Dear colleague,

Up to a constant factor, the partition function of your shunted rf SQUID can be written as a classical Boltzmann integral over the centroid (the imaginary-time average) of the flux, with an effective potential that contains the quantum fluctuations and the effect of the shunt on them. I derive here a variational upper bound $W_1$ on that potential for a coordinate with linear friction. I then show that friction narrows the fluctuations and brings $W_1$ to the bare potential, and I evaluate the result for a model double well.

### Premises

Take a coordinate $q$ on the real line, with mass $M$ and potential $V(q)$, in equilibrium at temperature $T$, and write $\beta=1/k_BT$. I assume that $V$ is smooth and bounded below, that $e^{-\beta V}$ is integrable, and that $V$ and its derivatives grow no faster than a power of $q$. The friction comes from harmonic oscillators coupled linearly to $q$:

$$H=\frac{p^2}{2M}+V(q)+\sum_j\left[\frac{p_j^2}{2m_j}+\frac{m_j\omega_j^2}{2}\,(y_j-\kappa_jq)^2\right].\tag{1}$$

The coupling is written as a complete square, so that minimising over the $y_j$ at fixed $q$ leaves $V(q)$ unchanged. We want the reduced partition function $Z=\mathrm{Tr}\,e^{-\beta H}/Z_B$, where $Z_B$ belongs to the oscillators with all $\kappa_j=0$.

To connect the couplings with friction, solve the equation of motion of each oscillator, integrate by parts once, and insert the result in the equation for $q$:

$$M\ddot q+M\int_0^t\gamma(t-t')\,\dot q(t')\,dt'+V'(q)=\xi(t).$$

The force $\xi$ is fixed by the initial values, and the kernel is $\gamma(t)=M^{-1}\sum_jm_j\omega_j^2\kappa_j^2\cos\omega_jt$. Its Laplace transform is

$$\hat\gamma(\nu)=\frac1M\sum_jm_j\omega_j^2\kappa_j^2\,\frac{\nu}{\nu^2+\omega_j^2}.\tag{2}$$

For now I take $\gamma(t=0)$ to be finite. Ohmic friction will follow as a limit.

### Removing the bath

In the imaginary-time path integral for the trace, each path is periodic in $0\le\tau\le\hbar\beta$ and has weight $e^{-S/\hbar}$, where $S$ is the time integral of kinetic plus potential energy. Expand

$$q(\tau)=q_0+\sum_{n\ge1}\left(q_ne^{i\nu_n\tau}+q_n^*e^{-i\nu_n\tau}\right),\qquad\nu_n=\frac{2\pi nk_BT}{\hbar},$$

and likewise each $y_j(\tau)$. The time average $q_0$ is called the centroid of the path. By orthogonality of the exponentials, the kinetic energy of $q$ contributes $\beta M\sum_{n\ge1}\nu_n^2|q_n|^2$ to $S/\hbar$. Mode $n\ge1$ of one oscillator contributes $\beta m$ times the following expression, in which I drop the index $j$ and complete the square:

$$\nu_n^2|y_n|^2+\omega^2|y_n-\kappa q_n|^2=(\nu_n^2+\omega^2)\left|y_n-\frac{\omega^2\kappa q_n}{\nu_n^2+\omega^2}\right|^2+\frac{\omega^2\kappa^2\nu_n^2}{\nu_n^2+\omega^2}|q_n|^2.$$

The zero mode of the oscillator is already a complete square and leaves no remainder. A shift of the integration variables removes $q$ from all the squares, so their Gaussian integrals give $Z_B$, which cancels. By (2), the remainders of mode $n$ add up to $\beta M\nu_n\hat\gamma(\nu_n)|q_n|^2$. The action left for $q$ is

$$\frac{S}{\hbar}=\beta M\sum_{n\ge1}D_n|q_n|^2+\beta\bar V,\qquad D_n=\nu_n^2+\nu_n\hat\gamma(\nu_n),\tag{3}$$

where $\bar V$ is the average of $V(q(\tau))$ over $\tau$. Each term of $\nu\hat\gamma(\nu)$ increases with $\nu$, so $0<D_1<D_2<\dots$. Since $D_n\ge\nu_n^2$, the sum of $1/D_n$ converges.

The path measure is $dq_0/\lambda$ times $\prod_{n\ge1}(\beta M\nu_n^2/\pi)\,d^2q_n$, with $\lambda=\sqrt{2\pi\hbar^2\beta/M}$ and $d^2q_n=d\,\mathrm{Re}\,q_n\;d\,\mathrm{Im}\,q_n$. This normalisation gives a free, undamped particle its partition function $\int dq_0/\lambda$. Let $\langle\cdots\rangle_0$ denote the average at fixed $q_0$ with the normalised weight $\prod_n(\beta MD_n/\pi)\,e^{-\beta MD_n|q_n|^2}$. Then

$$Z=\mathcal N\int\frac{dq_0}{\lambda}\,e^{-\beta W(q_0)},\qquad e^{-\beta W(q_0)}=\left\langle e^{-\beta\bar V}\right\rangle_0,\qquad\mathcal N=\prod_{n\ge1}\frac{\nu_n^2}{D_n}.\tag{4}$$

This defines the effective potential $W$. I keep $\mathcal N$ outside it, which fixes the zero of energy: $W$ vanishes when $V$ does. The factor $\mathcal N$ adds $-k_BT\ln\mathcal N$ to the free energy, but it depends on neither $V$ nor $q_0$. It therefore cancels from the normalised distribution of the centroid, which is proportional to $e^{-\beta W(q_0)}$.

### The variational bound

At each $q_0$, compare $V$ with a parabola $\tfrac12M\Omega^2(q-q_0)^2$ centred on the centroid. Its time average along a path is $U=M\Omega^2\sum_{n\ge1}|q_n|^2$. Multiplying the weight by $e^{-\beta U}$ replaces $D_n$ by $D_n+\Omega^2$, so the trial weight can be normalised for any real $\Omega^2>-D_1$. Negative values of $\Omega^2$ in this range are admitted, and we shall need them on the barrier.

For $A>0$, the integral of $e^{-A|z|^2}$ over the complex plane is $\pi/A$, and the mean of $|z|^2$ with this weight is $1/A$. Applying the first formula to each mode gives

$$\left\langle e^{-\beta U}\right\rangle_0=\prod_{n\ge1}\frac{D_n}{D_n+\Omega^2}=e^{-\beta\Lambda},\qquad\Lambda(\Omega^2)=k_BT\sum_{n\ge1}\ln\left(1+\frac{\Omega^2}{D_n}\right).\tag{5}$$

Write $\langle\cdots\rangle_\Omega$ for the average with the normalised trial weight. The second formula gives $\langle|q_n|^2\rangle_\Omega=1/[\beta M(D_n+\Omega^2)]$. The displacement $q(\tau)-q_0$ is a sum of independent Gaussian variables of zero mean, of which the $n$th has variance $2\langle|q_n|^2\rangle_\Omega$. It is therefore Gaussian, with the same variance at every $\tau$:

$$\boxed{a^2=\frac{2}{\beta M}\sum_{n\ge1}\frac{1}{\nu_n^2+\nu_n\hat\gamma(\nu_n)+\Omega^2}}\tag{6}$$

It follows that $\langle U\rangle_\Omega=\tfrac12M\Omega^2a^2$, and that $\langle\bar V\rangle_\Omega$ is the smeared potential

$$V_a(q_0)=\int_{-\infty}^{\infty}\frac{dx}{\sqrt{2\pi a^2}}\;e^{-x^2/2a^2}\,V(q_0+x).\tag{7}$$

Now add and subtract $U$ in the exponent of (4), and use Jensen's inequality $\langle e^X\rangle\ge e^{\langle X\rangle}$, which holds for a real variable $X$ and a normalised positive weight:

$$e^{-\beta W}=e^{-\beta\Lambda}\left\langle e^{-\beta(\bar V-U)}\right\rangle_\Omega\ge\exp\left[-\beta\left(\Lambda+V_a-\tfrac12M\Omega^2a^2\right)\right].$$

Taking logarithms, we have $W(q_0)\le W_1(q_0)$ for every admitted $\Omega^2$, where

$$\boxed{W_1(q_0)=V_a(q_0)-\frac12M\Omega^2a^2+k_BT\sum_{n\ge1}\ln\left[1+\frac{\Omega^2}{\nu_n^2+\nu_n\hat\gamma(\nu_n)}\right]}\tag{8}$$

Replacing $W$ by $W_1$ in (4) thus gives a lower bound on $Z$ and an upper bound on the free energy $-k_BT\ln Z$.

### The best trial frequency

The bound holds at each centroid separately, so we may minimise it at each $q_0$. To see that a minimum exists, insert (6) in (8):

$$W_1=V_a+k_BT\sum_{n\ge1}f\!\left(\frac{\Omega^2}{D_n}\right),\qquad f(z)=\ln(1+z)-\frac{z}{1+z}.$$

Since $f(0)=0$ and $f'(z)=z/(1+z)^2$, the function $f$ is non-negative. It diverges as $z\to-1$ and as $z\to\infty$, while $V_a$ cannot fall below the minimum of $V$. Hence $W_1$ tends to $+\infty$ at both ends of the range $-D_1<\Omega^2<\infty$ and has a minimum inside it.

Three derivatives locate this minimum. With primes on $V_a$ denoting derivatives with respect to $q_0$ at fixed $a$, they are

$$\frac{\partial\Lambda}{\partial\Omega^2}=\frac{Ma^2}{2},\qquad\frac{\partial V_a}{\partial a^2}=\frac{V_a''}{2},\qquad-\frac{\partial a^2}{\partial\Omega^2}=\frac{2}{\beta M}\sum_{n\ge1}\frac{1}{(D_n+\Omega^2)^2}\equiv B>0.$$

The first and third follow from (5) and (6). The second holds because the derivative of the Gaussian in (7) with respect to $a^2$ is half its second derivative with respect to $x$, and two integrations by parts move that derivative onto $V$. In the derivative of (8) the two terms $\pm Ma^2/2$ cancel, leaving

$$\frac{\partial W_1}{\partial\Omega^2}=\frac B2\left(M\Omega^2-V_a''\right).$$

The best frequency therefore satisfies

$$\boxed{M\Omega^2=V_a''(q_0)}\tag{9}$$

which is to be solved together with (6). If there are several solutions, take the one with the lowest $W_1$. From here on, $W_1$ means this minimised value. One more differentiation gives, at a solution of (9),

$$\frac{\partial^2W_1}{\partial(\Omega^2)^2}=\frac{MB}{2}K,\qquad K=1+\frac{B\,V_a''''}{2M},\tag{10}$$

so $K>0$ at a non-degenerate minimum. For a harmonic potential, (9) makes $\Omega$ the oscillator frequency. Then $\bar V-U=V(q_0)$ on every path, Jensen's inequality becomes an equality, and $W_1=W$.

### What friction does

Let $\hat\gamma(\nu)$ be a strength $\gamma_0$ times a fixed positive function of $\nu$, so that $d_n=\partial D_n/\partial\gamma_0$ is positive. Hold $T$ and $q_0$ fixed, and follow a non-degenerate minimum as $\gamma_0$ grows. The width changes both directly and through $\Omega^2$. Differentiating (6) and (9),

$$\frac{da^2}{d\gamma_0}=-\frac{2}{\beta M}\sum_{n\ge1}\frac{d_n}{(D_n+\Omega^2)^2}-B\,\frac{d\Omega^2}{d\gamma_0},\qquad\frac{d\Omega^2}{d\gamma_0}=\frac{V_a''''}{2M}\,\frac{da^2}{d\gamma_0}.$$

Eliminating the change of $\Omega^2$ brings in the factor $K$ of (10):

$$\frac{da^2}{d\gamma_0}=-\frac{2}{\beta MK}\sum_{n\ge1}\frac{d_n}{(D_n+\Omega^2)^2}<0.\tag{11}$$

Friction thus shrinks $a^2$, with the readjustment of the trial frequency included.

In the derivative of $W_1$, the change of $\Omega^2$ drops out because $W_1$ is stationary. The direct change of $a^2$ is multiplied by $(V_a''-M\Omega^2)/2$, which vanishes by (9). What remains comes from the logarithms:

$$\frac{dW_1}{d\gamma_0}=-k_BT\,\Omega^2\sum_{n\ge1}\frac{d_n}{D_n(D_n+\Omega^2)}.\tag{12}$$

Friction lowers $W_1$ where the smeared potential curves upward and raises it where the smeared potential curves downward.

To find the limit of strong friction I add one premise, which the SQUID satisfies: the curvature is bounded, $-M\omega_-^2\le V''(q)\le M\omega_+^2$ for all $q$. Expand $V$ about $q_0$ by Taylor's theorem. The linear term has zero time average, so $\bar V\ge V(q_0)-M\omega_-^2\sum_{n\ge1}|q_n|^2$ on every path. Inserted in (4) and evaluated with (5), this bounds $W$ from below, provided $D_1>\omega_-^2$. The same expansion in (7) gives $V_a\le V+\tfrac12M\omega_+^2a^2$. The trial value $\Omega^2=\omega_+^2$ in (8) then bounds the minimised $W_1$ from above. Together,

$$V(q_0)+\Lambda(-\omega_-^2)\le W(q_0)\le W_1(q_0)\le V(q_0)+\Lambda(\omega_+^2).\tag{13}$$

As $\gamma_0\to\infty$ at fixed $T$, every $D_n$ grows without limit, and each term of the two sums $\Lambda$ falls monotonically to zero in magnitude. By dominated convergence both sums vanish. Hence $W$ and $W_1$ both tend to the classical potential $V$, uniformly in $q_0$. Equation (9) also gives $\Omega^2\ge-\omega_-^2$, so the same argument applied to (6) shows that $a^2\to0$.

### The SQUID with an ohmic shunt

Model your device as a loop of inductance $L$, closed by a junction with critical current $I_c$, a sinusoidal current–phase relation, capacitance $C$ and parallel resistance $R$. Put $\varphi_0=\hbar/2e$ and bias the loop at half a flux quantum, $\Phi_x=\pi\varphi_0$. Apart from the noise current of the resistor, current conservation for the loop flux $\Phi$ reads

$$C\ddot\Phi+\frac{\dot\Phi}{R}+\frac{\Phi-\Phi_x}{L}+I_c\sin\frac{\Phi}{\varphi_0}=0.$$

Introduce the dimensionless coordinate $q=(\Phi-\Phi_x)/\varphi_0$ and multiply by $\varphi_0$. Comparison with the equation of motion for $q$ gives

$$M=C\varphi_0^2,\qquad\hat\gamma=\gamma_0=\frac1{RC},\qquad V(q)=E_L\left(\frac{q^2}{2}+b\cos q\right),$$

with $E_L=\varphi_0^2/L$ and $b=LI_c/\varphi_0$. For $b>1$ the origin is a maximum between two wells. With $\omega_L^2=1/LC$, the curvature bounds are $\omega_\pm^2=(b\pm1)\,\omega_L^2$.

I represent the resistor by the bath in (1), with $\hat\gamma(\nu)=\gamma_0\omega_D/(\omega_D+\nu)$ and the cutoff $\omega_D$ sent to infinity. In this limit $-\ln\mathcal N=\sum_n\ln(1+\hat\gamma/\nu_n)$ diverges like the harmonic series. That factor cancels from the centroid distribution, however, and the sums in (6) and (8) stay finite because $D_n\ge\nu_n^2$.

The Gaussian average (7) adds $a^2$ to $q_0^2$ and multiplies the cosine by $e^{-a^2/2}$. Equations (7) and (9) become

$$V_a=E_L\left(\frac{q_0^2+a^2}{2}+b\,e^{-a^2/2}\cos q_0\right),\qquad\Omega^2=\omega_L^2\left(1-b\,e^{-a^2/2}\cos q_0\right).\tag{14}$$

For $|q_0|\le\pi/2$, the right side of the second equation does not increase with $\Omega^2$, since $a^2$ decreases. The solution is then unique, and $V_a''''\ge0$ gives $K\ge1$, so (11) and (12) apply.

The sums can be done in closed form. Factor the denominator as

$$D_n+\Omega^2=\nu_1^2(n+x_+)(n+x_-),\qquad x_\pm=\frac g2\pm\sqrt{\frac{g^2}{4}-\frac{\Omega^2}{\nu_1^2}},\qquad g=\frac{\gamma_0}{\nu_1}.$$

Partial fractions and the series for the digamma function $\psi$ turn (6) into

$$a^2=\frac{2k_BT}{M\nu_1^2}\,\frac{\psi(1+x_+)-\psi(1+x_-)}{x_+-x_-},\tag{15}$$

where the quotient is read as a derivative if the roots coincide. For (5), use $\prod_{n=1}^N(n+x)=\Gamma(N+1+x)/\Gamma(1+x)$ on each factor of $(n+x_+)(n+x_-)/[n(n+g)]$. Because $x_++x_-=g$, the ratio of the gamma functions containing $N$ tends to one, and

$$\Lambda=k_BT\ln\frac{\Gamma(1+g)}{\Gamma(1+x_+)\,\Gamma(1+x_-)}.\tag{16}$$

Without the shunt and for $\Omega^2>0$, the roots are $\pm i\Omega/\nu_1$. With $\theta=\hbar\Omega/2k_BT$, the reflection formulas reduce (15) and (16) to

$$a^2=\frac{k_BT}{M\Omega^2}(\theta\coth\theta-1),\qquad\Lambda=k_BT\ln\frac{\sinh\theta}{\theta}.$$

In the opposite limit $R\to0$, at fixed $C$ and $T$, we have $x_-\to0$ and $x_+-g\to0$. Since $\psi(1+g)-\ln g\to0$ and $\psi(1)=-\gamma_E$, where $\gamma_E$ is Euler's constant, the leading behaviour is

$$a^2\simeq\frac{2R}{R_Q}\,(\ln g+\gamma_E),\qquad R_Q=\frac{h}{4e^2}.\tag{17}$$

A well of $W_1$ is a joint minimum in $q_0$ and $\Omega^2$, so its position $q_m$ obeys $V_a'=0$, that is, $q_m=b\,e^{-a^2/2}\sin q_m$. Combining this with (14) gives

$$a^2=2\ln\frac{b\sin q_m}{q_m},\qquad\Omega^2=\omega_L^2\,(1-q_m\cot q_m).\tag{18}$$

Inserting both in (15) leaves one equation for $q_m$. At the origin, (14) and (15) likewise leave one equation for $a^2$.

### A numerical illustration

I take a model device with the assumed parameters $L$ = 200 pH, $C$ = 50 fF and $I_c$ = 2 µA, at a temperature of 0.3 K. I compare the unshunted loop with assumed shunts of 25, 5 and 1 Ω. These parameters give $b$ = 1.215 and $E_L/k_B$ = 39.2 K. The bare potential has its minima at $q$ = ±1.061 and a barrier of 2.33 K, with energies quoted as temperatures.

The ratio $\omega_-^2/\nu_1^2$ is 0.354. It is below one, so (13) holds for every shunt. In particular, $W(0)$ lies below $W_1(0)$ by at most $\epsilon=W_1(0)-V(0)-\Lambda(-\omega_-^2)$. The table lists this margin together with the solutions of (14), (15) and (18) and the barrier $\Delta W_1=W_1(0)-W_1(q_m)$ from (8) and (16). As a difference of two upper bounds, $\Delta W_1$ is a variational estimate of the barrier in $W$ and is not itself a bound.

| $R$ (Ω) | $g$ | $a^2$ at the origin | $q_m$ | $a^2$ at $q_m$ | $\Delta W_1/k_B$ (K) | $\epsilon/k_B$ (mK) |
|---|---|---|---|---|---|---|
| ∞ | 0 | 0.0528 | 1.020 | 0.0306 | 1.88 | 17 |
| 25 | 3.24 | 0.0154 | 1.043 | 0.0137 | 2.16 | 1.4 |
| 5 | 16.2 | 0.00530 | 1.054 | 0.00518 | 2.27 | 0.17 |
| 1 | 81.0 | 0.00154 | 1.059 | 0.00154 | 2.31 | 0.014 |

Both widths shrink as the resistance falls. For the smallest resistance, (17) gives $a^2$ = 0.00154, within one per cent of the tabulated value at the origin. In every row $\Omega^2$ is negative at the origin and positive in the wells, so by (12) added friction raises the top of the barrier and lowers the wells. The minima also move outward towards their classical positions.

The double well is shallowest without the shunt, where $W_1$ lies above $V$ in the wells and below it on the barrier. The figure shows $W_1(q_0)$ for the model device at 0.3 K, with (14) solved at each centroid and energies measured from the minimum $V_{\min}$ of the bare potential. With the 25 Ω and then the 5 Ω shunt, the curve closes in on $V$ in both regions.

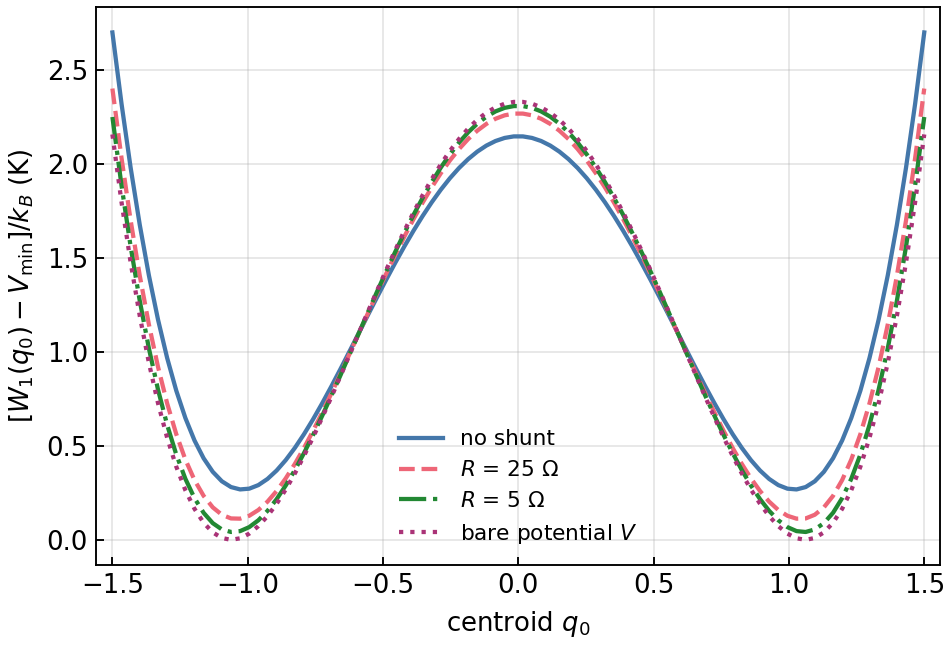

Without the shunt, quantum fluctuations reduce the barrier of this model to 80.6 per cent of the bare one. With the 1 Ω shunt it is back at 99.2 per cent. By connecting that shunt you would lower the variational weight of the centroid on the barrier relative to that in a well, $e^{-\beta\Delta W_1}$, by a factor of 4.2.